\section*{Thermal electron cloud in a nearly empty pinned photodiode}

\subsection*{Problem}

An image sensor is cooled to $T=230\,\mathrm{K}$ for long exposures. One of its pinned photodiodes stores a mean number $N=10$ of electrons in a fully depleted n-type layer, which lies between the p-type pinning layer and the p-type substrate. The diode is a model with these assumed parameters: donor density $N_d=2 \times 10^{16}\,\mathrm{cm^{-3}}$, layer thickness $d=400\,\mathrm{nm}$, area $A=4\,\mu\mathrm{m}^2$ and relative permittivity $\varepsilon_r=12$. The maximum of the electrostatic potential is assumed to lie in the middle of the layer. All numerical results below belong to this model. Find

\begin{enumerate}
\item[(a)] the standard deviation of the electron distribution across the layer;
\item[(b)] the peak electron density;
\item[(c)] the differential capacitance at fixed well potential, and the rise of the quasi-Fermi potential that lowers the stored charge tenfold at fixed well potential.
\end{enumerate}

\subsection*{Premises and conventions}

The coordinate $x$ runs across the layer, with $x=0$ at the potential maximum and the faces at $x=\pm a$, where $a=d/2$. Nothing varies over the area $A$. The elementary charge is $q>0$, the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and the thermal voltage is $V_T=kT/q=19.8\,\mathrm{mV}$, with $k$ the Boltzmann constant.

The donors are taken as fully ionised and as a uniform continuous charge. The layer contains no holes, and the electrons enter through their mean density $n(x)$. Poisson's equation for the potential $\phi(x)$ is then
\begin{equation}
-\varepsilon\,\frac{d^2\phi}{dx^2}=q\,\bigl[N_d-n(x)\bigr]. \tag{1}
\end{equation}
The electrons are taken as non-degenerate and in equilibrium among themselves at the temperature $T$. They share one quasi-Fermi level $-qV$, where $V$ is the quasi-Fermi potential, and obey Boltzmann's law:
\begin{equation}
n(x)=n_0\exp\!\left[\frac{\phi(x)-\phi_m}{V_T}\right],\qquad
n_0=n_r\exp\!\left[\frac{\phi_m-V}{V_T}\right]. \tag{2}
\end{equation}
Here $\phi_m=\phi(0)$ is the well potential, $n_0$ is the peak density, and $n_r$ is a constant fixed by the temperature and by the choice of the zero of $\phi$. A nearly empty well is one with $n_0\ll N_d$.

The sheet density is $N_s=N/A=2.50\,\mu\mathrm{m}^{-2}$, and $Q=qN=qAN_s$ is the magnitude of the stored charge. By (2), raising $V$ at fixed $\phi_m$ removes electrons, so the positive differential capacitance is defined as
\begin{equation}
C=-\left(\frac{\partial Q}{\partial V}\right)_{\phi_m}. \tag{3}
\end{equation}

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so are the answers it reaches.} Its quantities carry the subscript $w$, and $n_w$ is its value of the peak density.

The attempt takes the potential to be a parabola about its maximum, so that Boltzmann's law gives a Gaussian:
\begin{equation}
n(x)=n_w\exp\!\left(-\frac{x^2}{2L_w^2}\right). \tag{W1}
\end{equation}
It identifies the width with a Debye length and evaluates that length with the density of the stored electrons:
\begin{equation}
L_w=\sqrt{\frac{\varepsilon kT}{q^2n_w}}=\sqrt{\frac{\varepsilon V_T}{q\,n_w}}\qquad\text{(wrong)}. \tag{W2}
\end{equation}
Integration of (W1) over all $x$ gives the sheet density,
\begin{equation}
N_s=\sqrt{2\pi}\,n_wL_w=\sqrt{\frac{2\pi\varepsilon V_T\,n_w}{q}}. \tag{W3}
\end{equation}
Solving (W3) for $n_w$ and inserting the result in (W2) yields
\begin{equation}
n_w=\frac{qN_s^2}{2\pi\varepsilon V_T},\qquad
L_w=\frac{\sqrt{2\pi}\,\varepsilon V_T}{qN_s}\qquad\text{(wrong)}. \tag{W4}
\end{equation}
According to (W3) the charge grows as $n_w^{1/2}$, and according to (2) the peak density varies as $\exp(-V/V_T)$ at fixed well potential. The attempt therefore has $Q\propto\exp[-V/(2V_T)]$, and its capacitance and its voltage step for a tenfold drop in charge are
\begin{equation}
C_w=\frac{Q}{2V_T},\qquad \Delta V_w=2V_T\ln 10\qquad\text{(wrong)}. \tag{W5}
\end{equation}

\textbf{Wrong answers:} (a) $L_w=13.2\,\mu\mathrm{m}$; (b) $n_w=7.57 \times 10^{10}\,\mathrm{cm^{-3}}$; (c) $C_w=0.0404\,\mathrm{fF}$ and $\Delta V_w=91.3\,\mathrm{mV}$.

\subsection*{The symptom}

\textbf{The cloud does not fit into the layer that stores it.} The width $L_w$ is $32.9$ times the full thickness $d$. The fraction of the distribution (W1) that lies between the two faces is
\begin{equation}
f_w=\frac{1}{\sqrt{2\pi}\,L_w}\int_{-a}^{a}e^{-x^2/(2L_w^2)}\,dx
=\operatorname{erf}\!\left(\frac{a}{\sqrt2\,L_w}\right)=1.21\,\%. \tag{4}
\end{equation}
The attempt thus leaves a mean of $0.121$ electrons in a layer that was stated to hold $10$.

Two further checks confirm the failure. The first is the limit of an empty well. By (W4), $L_w\propto 1/N$: the width reaches $132\,\mu\mathrm{m}$ for a mean of one electron and diverges as $N\to0$. In that limit, however, the electron term drops out of (1), and the shape of the potential no longer depends on $N$. By (2) the shape of the cloud must then be independent of $N$ as well.

The second check is substitution into Poisson's equation. Comparison of (W1) with (2) gives the potential that the attempt has implied, $\phi=\phi_m-V_Tx^2/(2L_w^2)$. The charge density needed to produce it is
\begin{equation}
-\varepsilon\,\frac{d^2\phi}{dx^2}=\frac{\varepsilon V_T}{L_w^2}=+q\,n_w. \tag{5}
\end{equation}
The charge density present at the centre is $q(N_d-n_w)$. Equality of the two would require $n_w=N_d/2$, which contradicts the premise of a nearly empty well. With the attempt's own numbers, the charge density present is $2.64 \times 10^{5}$ times that in (5).

\subsection*{The faulty line}

The fault is in (W2), which has the electron density where the donor density belongs. The Gaussian form (W1) and its integral $\sqrt{2\pi}\,n_wL_w$ are sound, and the remaining steps inherit the error from (W2).

The two densities are interchangeable in a neutral n-type region, where the unperturbed electron density equals $N_d$. A disturbance $\delta\phi$ of such a region gives $n=N_d\exp(\delta\phi/V_T)$, and for $|\delta\phi|\ll V_T$ equation (1) becomes
\begin{equation}
\frac{d^2\delta\phi}{dx^2}=\frac{qN_d}{\varepsilon}\left(e^{\delta\phi/V_T}-1\right)
\simeq\frac{qN_d}{\varepsilon V_T}\,\delta\phi. \tag{6}
\end{equation}
The screening length read from (6) can be written with either density, because neutrality makes them equal. The depleted layer has $n_0\ll N_d$, so this equality is not available there.

The signs in (1) show which charge confines the cloud. The positive donors make $d^2\phi/dx^2$ negative and so create the potential maximum that holds the electrons. The electrons contribute with the opposite sign and flatten that maximum. Equation (5) shows that (W2) discards the donors and puts in their place a positive charge of density $qn_w$.

\subsection*{The mended derivation}

\textbf{Potential.} For $n_0\ll N_d$ the right side of (1) reduces to $qN_d$. Two integrations with $\phi(0)=\phi_m$ and zero slope at $x=0$ give
\begin{equation}
\phi(x)=\phi_m-\frac{qN_d}{2\varepsilon}\,x^2. \tag{7}
\end{equation}
The potential falls from the centre to either face by $qN_da^2/(2\varepsilon)=0.603\,\mathrm{V}$, which is $30.4$ thermal voltages.

\textbf{Profile.} Insertion of (7) in (2) gives a Gaussian sheet,
\begin{equation}
n(x)=n_0\exp\!\left(-\frac{x^2}{2L_D^2}\right),\qquad
L_D=\sqrt{\frac{\varepsilon V_T}{qN_d}}=\sqrt{\frac{\varepsilon kT}{q^2N_d}}. \tag{8}
\end{equation}
Its width is the Debye length formed with the donor density. This length does not contain $N$, as the limit of an empty well demands.

\textbf{Sheet density.} The fraction of the Gaussian (8) that lies beyond the faces is $\operatorname{erfc}[a/(\sqrt2\,L_D)]=6.1 \times 10^{-15}$. Extending the integrals to all $x$ changes the normalisation by this fraction and gives
\begin{equation}
N_s=\int_{-\infty}^{\infty}n\,dx=\sqrt{2\pi}\,n_0L_D,\qquad
\langle x^2\rangle=\frac{1}{N_s}\int_{-\infty}^{\infty}x^2n\,dx=L_D^2. \tag{9}
\end{equation}
The standard deviation is therefore $L_D$, and the peak density is $n_0=N_s/(\sqrt{2\pi}\,L_D)$.

\textbf{Capacitance.} Equations (2) and (9) give the stored charge as
\begin{equation}
Q=\sqrt{2\pi}\,qAL_D\,n_r\exp\!\left[\frac{\phi_m-V}{V_T}\right]. \tag{10}
\end{equation}
The prefactor is independent of $V$, so the definition (3) yields
\begin{equation}
C=\frac{Q}{V_T}=\frac{Q}{kT/q}=\frac{q^2N}{kT},\qquad \Delta V=V_T\ln 10, \tag{11}
\end{equation}
where $\Delta V$ is the rise of $V$ that divides $Q$ by ten. If the well potential is allowed to move with the charge, the logarithmic derivative of (10) gives $-dV/dQ=V_T/Q-d\phi_m/dQ$. The capacitance (11) is then one of two terms in series, and the condition of fixed $\phi_m$ removes the other.

\textbf{Check of the dropped electron charge.} Put $s=x/L_D$, $\psi=(\phi_m-\phi)/V_T$ and $\eta=n_0/N_d$, and let the donor layer extend to all $x$ as in (9). With the electron term kept, (1) and (2) become
\begin{equation}
\frac{d^2\psi}{ds^2}=1-\eta\,e^{-\psi},\qquad \psi(0)=\psi'(0)=0. \tag{12}
\end{equation}
For $\eta<1$ the right side is positive wherever $\psi\ge0$, so $\psi$ rises on both sides of the centre and its second derivative stays between $1-\eta$ and $1$. Two integrations give $(1-\eta)s^2/2\le\psi\le s^2/2$. Integrating $e^{-\psi}$ between these bounds gives
\begin{equation}
L_D\le\frac{N_s}{\sqrt{2\pi}\,n_0}\le\frac{L_D}{\sqrt{1-\eta}}. \tag{13}
\end{equation}
By the left inequality, the peak density at given $N_s$ is at most the value from (9), so that value may be used in the upper bound. It gives $\eta=0.195\,\%$. The repulsion among the electrons thus raises the effective width $N_s/(\sqrt{2\pi}\,n_0)$ by at most $0.097\,\%$.

Results (8) to (11) hold under the premises used: a one-dimensional layer of uniform, fully ionised donors, non-degenerate electrons in internal equilibrium, $n_0\ll N_d$, and faces that lie many thermal voltages below the potential maximum.

\textbf{Correct answers:} (a) $L_D=25.6\,\mathrm{nm}$; (b) $n_0=3.89 \times 10^{13}\,\mathrm{cm^{-3}}$; (c) $C=0.0808\,\mathrm{fF}$ and $\Delta V=45.6\,\mathrm{mV}$.

\subsection*{Size of the error at 230 K}

Insert $N_s=\sqrt{2\pi}\,n_0L_D$ and $\varepsilon V_T/q=N_dL_D^2$ in (W4). With $\eta=n_0/N_d$ taken from (9), the ratios of wrong to correct values are
\begin{equation}
\frac{L_w}{L_D}=\frac{1}{\eta}=\frac{A\sqrt{2\pi\varepsilon kTN_d}}{qN},\qquad
\frac{n_w}{n_0}=\eta. \tag{14}
\end{equation}
The width is too large by a factor of $514$, and the peak density is too small by the same factor. The two errors cancel in the product, $n_wL_w=n_0L_D$, so a check of the total charge integrated over all $x$ cannot reveal the slip. Evaluating (W2) with the correct peak density would overstate the width by $\eta^{-1/2}=22.7$. The attempt reaches the square of this factor because its wider cloud lowers the peak density at fixed $N$, which widens the cloud again through (W2).

The mean number $N$ of stored electrons is varied in the plot of the three widths, with $T=230\,\mathrm{K}$, $N_d=2 \times 10^{16}\,\mathrm{cm^{-3}}$ and $A=4\,\mu\mathrm{m}^2$ held fixed. The correct width stays at $L_D=25.6\,\mathrm{nm}$, whereas (W2) gives a width proportional to $N^{-1/2}$ with the correct peak density and to $1/N$ with the attempt's own. The error thus grows as the well empties, and $L_w$ exceeds the layer thickness $d=400\,\mathrm{nm}$ over the whole range shown.

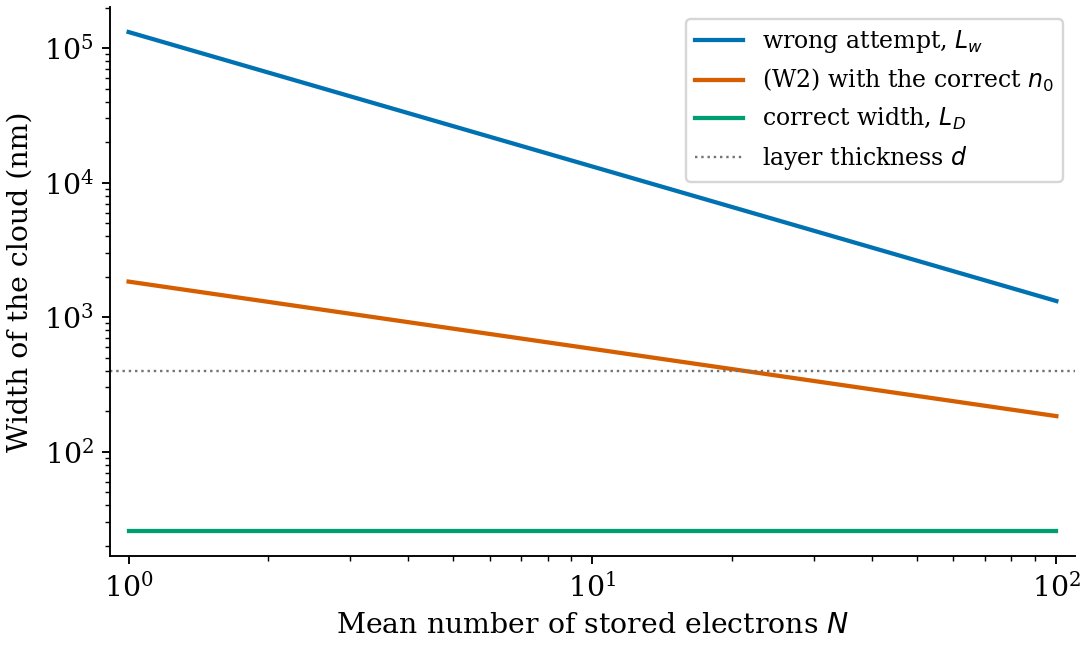

For the capacitance, let the width $L$ be any smooth function of the peak density. Then $Q\propto n_0L$, and (2) and (3) give
\begin{equation}
C=\frac{Q}{V_T}\left(1+\frac{d\ln L}{d\ln n_0}\right). \tag{15}
\end{equation}
The logarithmic derivative is $0$ for the correct width (8) and $-1/2$ for (W2). At equal stored charge the attempt therefore gives half the capacitance and twice the voltage step, whatever the doping and the temperature.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong attempt & Correct & Wrong/correct\\
\hline
Standard deviation (nm) & $1.32 \times 10^{4}$ & $25.6$ & $514$\\
Peak density ($\mathrm{cm^{-3}}$) & $7.57 \times 10^{10}$ & $3.89 \times 10^{13}$ & $0.00195$\\
Capacitance (fF) & $0.0404$ & $0.0808$ & $1/2$\\
Step for a tenfold drop (mV) & $91.3$ & $45.6$ & $2$\\
\hline
\end{tabular}
\end{center}

In the cooled sensor, raising the quasi-Fermi potential by $45.6\,\mathrm{mV}$ at fixed well potential lowers the mean number of stored electrons from $10$ to $1$, whereas the wrong attempt leaves $3.16$.